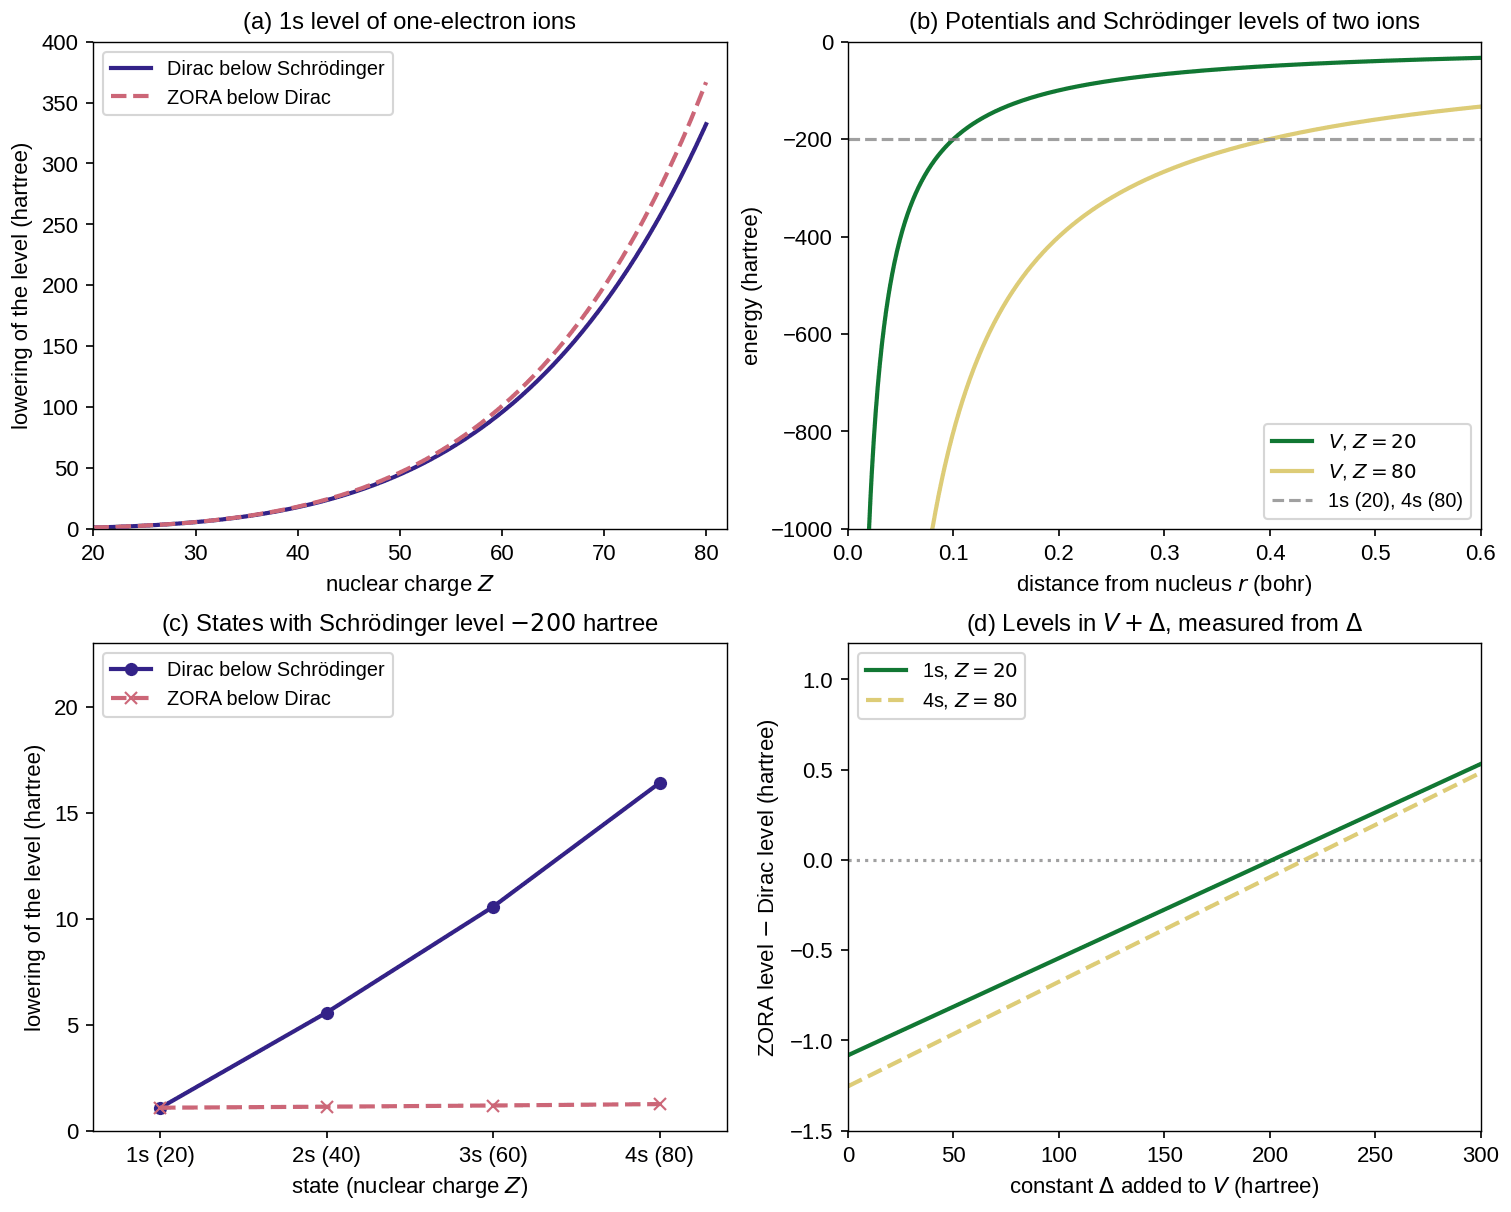

**Need.** ZORA places the deep s levels of one-electron ions below their Dirac values. Plan a numerical test to decide between two explanations:

- **Field:** the error comes from the strong field near the nucleus and grows roughly in proportion to the relativistic shift.
- **Missing energy:** the error comes from replacing the Dirac denominator $2c^2+E-V$ by $2c^2-V$, where $E$ is the level energy and $V$ the potential.

The program yields ZORA − Dirac differences good to ±0.1 hartree. The nucleus is a fixed point charge, without QED corrections.

**Choice of states.** A scan of 1s levels over $Z$ separates the explanations only at higher order. To leading order the Dirac lowering is $Z^4/(8c^2)$, and the missing energy costs $E^2/(2c^2)$, which for $E=-Z^2/2$ is again $Z^4/(8c^2)$. This is why the two curves in panel (a) climb together. Their gap at $Z=80$ is easily resolved, but it is only a tenth of the shift, and higher-order field terms could account for it.

A decisive pair shares $E$ but differs many-fold in relativistic shift. The dashed line in panel (b) is such a level, common to two ions whose potentials differ fourfold at every $r$. Take its two states, the end points of panel (c). At 1s (20) the markers coincide, which fixes the field explanation's proportionality factor at one. For 4s (80) it then predicts an error near the height of the last blue point, give or take a similar tenth. The missing energy predicts about $200^2/37\,558=1.07$ hartree for both states. The gap between these predictions is over a hundred times the numerical uncertainty, and the crosses show which one holds.

**Choice of offset.** Equal $E$ also means equal mean kinetic energy in the Schrödinger states, by the virial theorem, so the pair alone can't say which of the two sets the error. A second run adds a constant $\Delta$ to $V$ and measures levels from $\Delta$. This changes neither the field nor the kinetic energy of the Dirac state, but turns the ZORA denominator into $2c^2-\Delta-V$. If the missing energy is the cause, $\Delta=-E$ must remove the error.

One $\Delta$ should serve both states. Accept a null if the computed difference is within ±0.2 hartree; after the numerical uncertainty, 0.1 hartree remains for a mismatch in $\Delta$. By the slopes in panel (d), that is 19 hartree in $\Delta$ for the green line and 17 for the yellow. Go up by 19 from the green zero crossing and down by 17 from the yellow one: these are the limits of the common window.

**Decision.** Run 1s (20) and 4s (80), each at $\Delta=0$ and at $\Delta=210$ hartree. The offset has a margin of about 10 hartree on either side. An error tied to field or kinetic energy alone would stay at 1 hartree or more in the second run, at least five times the acceptance limit; the missing energy brings both states inside it.